# Diffusion past a partial-depth back-side trench

## 1. Setting and general statement

Premises:

- A field-free layer of thickness $d$ lies between the back surface $y=0$ and the depletion edge $y=d$. It is unbounded sideways.
- One trench of zero thickness occupies the plane $s=0$ from $y=0$ to $y=h$, with $0<h<d$. A gap of height $g=d-h$ stays open between its tip and the depletion edge.
- The home pixel is $s>0$, the neighbour $s<0$. Nothing varies along the trench, so the problem is two-dimensional.
- Minority carriers diffuse independently, with constant isotropic diffusivity $D$. They recombine neither in the volume nor at a surface.
- The back surface and both trench faces reflect. The plane $y=d$ absorbs, and a carrier counts for the pixel on whose side it is absorbed.

Let $P(s,y)$ be the probability that a carrier born at $(s,y)$ is collected by the neighbour. "Crossing" means this outcome. A carrier that passes the gap, returns and is collected at home has not crossed. On the trench, $s=0$ denotes the home face.

**Symmetry.** The motion in $y$ is diffusion on a finite interval with one absorbing end, so a carrier is collected with probability one. The mirror $s\to-s$ exchanges the pixels, hence $P(s,y)+P(-s,y)=1$. In the gap $P$ is continuous, so

$$P(0,y)=\tfrac12\qquad(h<y<d).\tag{1}$$

**General statement**, proved in Section 4. A carrier born on the back surface at distance $s\ge0$ from the trench crosses with probability

$$P(s,0)=\frac1\pi\arctan\frac{\cos(\pi h/2d)}{\sqrt{\sinh^2(\pi s/2d)+\sin^2(\pi h/2d)}}.\tag{2}$$

Beside the trench this takes the edge value

$$P(0,0)=\frac12\left(1-\frac hd\right).\tag{3}$$

A model with two modes gives (3) for every $h$. We solve it first.

## 2. The two-line model

Keep $s$ continuous. Replace the depth by a few lines parallel to the back surface, each either cut by the trench or left whole.

One line is too few. If it is cut, nothing crosses. If it is whole, symmetry fixes the edge value at $1/2$. Neither answer depends on $h$.

Take two lines, numbered from the back surface, and lump each slab on its face nearer that surface:

| line | position | slab represented | at $s=0$ |
|---|---|---|---|
| first | $y=0$ | $0<y<h$, thickness $h$ | cut |
| second | $y=h$ | $h<y<d$, thickness $g$ | whole |

Let $n_1,n_2$ be the carrier densities on the lines, so that the numbers per unit area are $hn_1$ and $gn_2$. Take the vertical fluxes from Fick's law as difference quotients:

- from line 1 to line 2, over the distance $h$: $D(n_1-n_2)/h$;
- from line 2 to the collector, over the distance $g$: $Dn_2/g$.

Dividing each one-way flux by the number per unit area on the line it leaves gives the jump rates of one carrier:

$$k_{1\to2}=\frac{D}{h^2},\qquad k_{2\to1}=\frac{D}{hg},\qquad k_{2\to\mathrm{coll}}=\frac{D}{g^2}.$$

Between jumps the carrier diffuses along its line with diffusivity $D$.

Let $p_i(s)$ be the crossing probability for a start on line $i$. It obeys the backward equation: $Dp_i''$ plus the sum over jumps of rate times change in crossing probability is zero. For $s>0$ a jump to the collector ends in the home pixel, with crossing probability zero. The factor $D$ cancels:

$$p_1''=\frac{p_1-p_2}{h^2},\qquad p_2''=\frac{p_2-p_1}{hg}+\frac{p_2}{g^2}.\tag{4}$$

Boundary conditions:

- line 1 reflects at the trench, $p_1'(0)=0$;
- line 2 is whole, so the argument for (1) gives $p_2(0)=1/2$;
- both probabilities stay bounded as $s\to\infty$.

## 3. Closed-form solution

**Modes.** Write (4) as $\mathbf p''=K\mathbf p$ with

$$K=\begin{pmatrix}1/h^2&-1/h^2\\ -1/(hg)&1/(hg)+1/g^2\end{pmatrix},\qquad \det K=\frac1{h^2g^2},\qquad \operatorname{tr}K=\frac{d^2-hg}{h^2g^2}.$$

A mode $e^{-s/\ell}$ requires $1/\ell^2$ to be an eigenvalue of $K$. Determinant and trace give

$$\ell_1\ell_2=hg,\qquad \ell_1^2+\ell_2^2=d^2-hg.$$

Hence $(\ell_1+\ell_2)^2=d^2+hg$ and $(\ell_1-\ell_2)^2=d^2-3hg$, so

$$\ell_{1,2}=\tfrac12\left(\sqrt{d^2+hg}\pm\sqrt{d^2-3hg}\right).\tag{5}$$

Since $hg\le d^2/4$, the two lengths are real, positive and distinct. The upper sign belongs to $\ell_1$.

**Reflection on line 1.** Boundedness removes the growing exponentials. The condition $p_1'(0)=0$ fixes the ratio of the two remaining amplitudes:

$$p_1(s)=p_1(0)\,\frac{\ell_1e^{-s/\ell_1}-\ell_2e^{-s/\ell_2}}{\ell_1-\ell_2}.\tag{6}$$

Differentiating twice gives $p_1''(0)=-p_1(0)/(\ell_1\ell_2)$.

**Symmetry on line 2.** The first of equations (4) reads $p_2=p_1-h^2p_1''$. At $s=0$,

$$\frac12=p_1(0)\left(1+\frac{h^2}{\ell_1\ell_2}\right)=p_1(0)\left(1+\frac hg\right)=p_1(0)\,\frac dg .$$

Therefore

$$\boxed{p_1(0)=\frac{g}{2d}=\frac12\left(1-\frac hd\right)}\tag{7}$$

This is (3), for every $0<h<d$. The square roots in (5) have dropped out, because the edge value depends on the decay lengths through their product alone.

**Leakage length.** Let carriers be generated on the home half of the back surface at a uniform rate $\Gamma$ per unit area. The neighbour then collects $\Gamma\Lambda$ carriers per unit time and unit trench length, where $\Lambda$ is the crossing probability integrated over $s>0$. From (6) and (7),

$$\Lambda_{\rm mod}=\int_0^\infty p_1\,ds=p_1(0)\,(\ell_1+\ell_2)=\frac g2\sqrt{1+\frac{hg}{d^2}}.\tag{8}$$

## 4. The continuum

In the layer the backward equation is $\nabla^2P=0$. On the home half-strip $s>0$, $0<y<d$, we need the bounded solution with

- zero normal derivative on the back surface and the trench face;
- $P=1/2$ in the gap, by (1);
- $P=0$ on the collector.

A conformal map preserves Laplace's equation and both kinds of boundary condition. Set

$$a=\sin\frac{\pi h}{2d},\qquad b=\cos\frac{\pi h}{2d}=\sin\frac{\pi g}{2d},$$

$$w=\sin\frac{\pi(y+is)}{2d},\qquad \zeta=\sqrt{w^2-a^2}.$$

The sine maps the half-strip onto the first quadrant of $w$. Then $w^2-a^2$ fills the upper half-plane, and the principal root returns it to the first quadrant. With $a^2+b^2=1$ the boundary goes over as follows:

| boundary | $w$ | $\zeta$ |
|---|---|---|
| back surface | $i\sinh(\pi s/2d)$ | from $i\infty$ to $ia$ |
| trench face | from $0$ to $a$ | from $ia$ to $0$ |
| gap | from $a$ to $1$ | from $0$ to $b$ |
| collector | $\cosh(\pi s/2d)$ | from $b$ to $\infty$ |

Both reflecting walls now lie on the imaginary axis. An even continuation across that axis satisfies their condition. What remains is a Dirichlet problem in the upper half-plane, with $P=1/2$ on the segment $(-b,b)$ and $P=0$ on the rest of the real axis. Its bounded solution is the angle that the segment subtends, divided by $2\pi$:

$$P=\frac1{2\pi}\left[\arg(\zeta-b)-\arg(\zeta+b)\right].$$

At $\zeta=i\eta$ that angle is $2\arctan(b/\eta)$, so on the reflecting walls

$$P=\frac1\pi\arctan\frac b\eta=\frac1\pi\arcsin\frac{b}{\sqrt{\eta^2+b^2}}.$$

**Back surface.** Here $\eta^2=\sinh^2(\pi s/2d)+a^2$, which proves (2). Since $\eta^2+b^2=\cosh^2(\pi s/2d)$, an equivalent form is

$$P(s,0)=\frac1\pi\arcsin\frac{b}{\cosh(\pi s/2d)}.\tag{9}$$

It decreases monotonically with $s$. At $s=0$, $\arcsin b=\pi g/2d$, which proves (3). The map also applies at $h=0$, where $a=0$ and $b=1$; this is the layer without a trench.

**Trench face.** Here $\eta^2=a^2-\sin^2(\pi y/2d)$, so

$$P(0,y)=\frac1\pi\arcsin\frac{b}{\cos(\pi y/2d)}\qquad(0\le y\le h).\tag{10}$$

The probability rises from $g/2d$ at the back surface to $1/2$ at the tip. These two end values are the model's $p_1(0)$ and $p_2(0)$.

**Leakage length.** With $c_n=\binom{2n}{n}4^{-n}$, use the arcsine series and the Wallis integral,

$$\arcsin x=\sum_{n=0}^\infty\frac{c_n\,x^{2n+1}}{2n+1},\qquad\int_0^\infty\frac{dt}{\cosh^{2n+1}t}=\frac\pi2\,c_n .$$

All terms are positive, so (9) may be integrated term by term:

$$\Lambda=\int_0^\infty P(s,0)\,ds=\frac d\pi\sum_{n=0}^\infty\frac{c_n^2\,b^{2n+1}}{2n+1}=\frac d\pi\left(b+\frac{b^3}{12}+\dots\right).\tag{11}$$

## 5. Model against continuum

**Edge value: identical.** The agreement of (7) with (3) rests on where the lines were put. Keep the slab thicknesses $h$ and $g$, but let $r_1$ be the distance between the lines and $r_2$ the distance from line 2 to the collector. The three rates become $D/(hr_1)$, $D/(gr_1)$ and $D/(gr_2)$. Then $\ell_1\ell_2=\sqrt{hg\,r_1r_2}$ and $p_2=p_1-hr_1p_1''$, and the steps of Section 3 give

$$p_1(0)=\frac{1}{2\left[1+\sqrt{hr_1/(gr_2)}\right]}.\tag{12}$$

This equals $g/2d$ if and only if $r_1/r_2=h/g$. With line 1 on the back surface, $r_1+r_2=d$, and the condition puts line 2 at the trench tip. Lines at the slab centres have $r_1=d/2$ and $r_2=g/2$; they give $g/[2(g+\sqrt{hd})]$ instead.

**Leakage length: equal to first order in the gap.** Expand (8) and (11) for $g\ll d$:

$$\Lambda_{\rm mod}=\frac g2\left[1+\frac{g}{2d}+\dots\right],\qquad \Lambda=\frac g2\left[1-\frac1{12}\left(\frac{\pi g}{2d}\right)^2+\dots\right].$$

In both, a narrow gap passes as many carriers as are generated on a back-surface strip of width $g/2$. The thickness $d$ does not enter this leading term.

**Tail: different.** For $s\to\infty$,

$$p_1\sim\frac g{2d}\,\frac{\ell_1}{\ell_1-\ell_2}\,e^{-s/\ell_1},\qquad P(s,0)\sim\frac{2b}\pi\,e^{-\pi s/2d}.$$

The continuum decay length is $2d/\pi$ for every trench depth; the trench changes the amplitude through $b$. In the model, (5) shows that $\ell_1$ falls as $hg$ grows, because the second root falls faster than the first rises. Its minimum is at $hg=d^2/4$:

$$\ell_1\ge\frac{1+\sqrt5}{4}\,d>\frac{2d}\pi .$$

So the model overestimates crossing from large distances, for every $0<h<d$.

## 6. Numbers

Take a layer with $d$ = 4 µm and a trench reaching 95 percent of it. Then $h$ = 3.8 µm, $g$ = 0.20 µm and $b$ = 0.0785.

**Decay lengths.** Equation (5) gives $\ell_1$ = 3.90 µm and $\ell_2$ = 0.195 µm. The continuum has $2d/\pi$ = 2.55 µm.

**Edge value.** Model and continuum both give 2.50 percent. Lines at the slab centres would give 2.44 percent.

**Profile.** Crossing probabilities for a start on the back surface, in percent:

| $s$ (µm) | two lines, (6) and (7) | continuum, (2) | no trench, (2) at $h=0$ |
|---|---|---|---|
| 0 | 2.50 | 2.50 | 50 |
| 0.5 | 2.30 | 2.45 | 43.8 |
| 1 | 2.04 | 2.32 | 37.8 |
| 2 | 1.58 | 1.89 | 27.2 |
| 4 | 0.943 | 0.995 | 13.0 |
| 8 | 0.338 | 0.215 | 2.75 |

The model lies below the continuum in the rows from 0.5 to 4 µm, and above it at 8 µm. The curves meet at $s$ = 4.49 µm.

A common edge value of 2.50 percent is the starting point of both profiles, the two-line result (6) and the continuum result (2), plotted on a logarithmic axis against $s$ for $d$ = 4 µm and $h$ = 3.8 µm. The model falls faster at first, but its tail decays with $\ell_1$ = 3.90 µm instead of $2d/\pi$ = 2.55 µm. Beyond the meeting point it therefore exceeds the continuum by a growing factor.

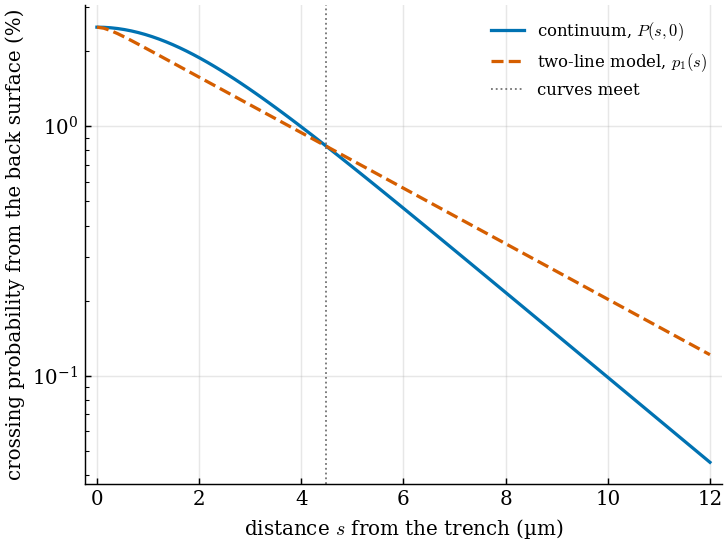

**Leakage length.** The deviations of opposite sign partly cancel in the integral. Equation (8) gives 102.3 nm and (11) gives 99.95 nm, so the model is high by 2.4 percent. Without a trench the integral of (9) is 1.48 µm.

**Suppression by the trench.** Compared with $h=0$, the continuum leakage falls by the factor $d/g$ = 20 at the edge and by $1/b$ = 12.7 far from it. The leakage length falls by the factor 14.9. The edge value therefore overstates the suppression for uniform generation on the home side.

**Deeper generation.** By (10), a carrier born on the trench face at $y=d/2$ crosses with probability 3.54 percent. The edge value bounds the crossing probability for back-surface starts, and is exceeded by deeper starts on the trench face.

**Reaching the gap.** A crossing carrier must first reach the gap, and from there it crosses with probability $1/2$ by (1). The probability of reaching the gap at least once is thus $2P$. From the back surface beside the trench it is $1-h/d$, here 5 percent.

**Depth for a target.** By (3) and the monotonic fall of (9), every back-surface carrier crosses with probability at most $P_*$ if and only if $g\le2P_*d$. For $P_*$ = 1.0 percent the gap may be at most 80 nm, so the trench must reach at least 98 percent of the layer.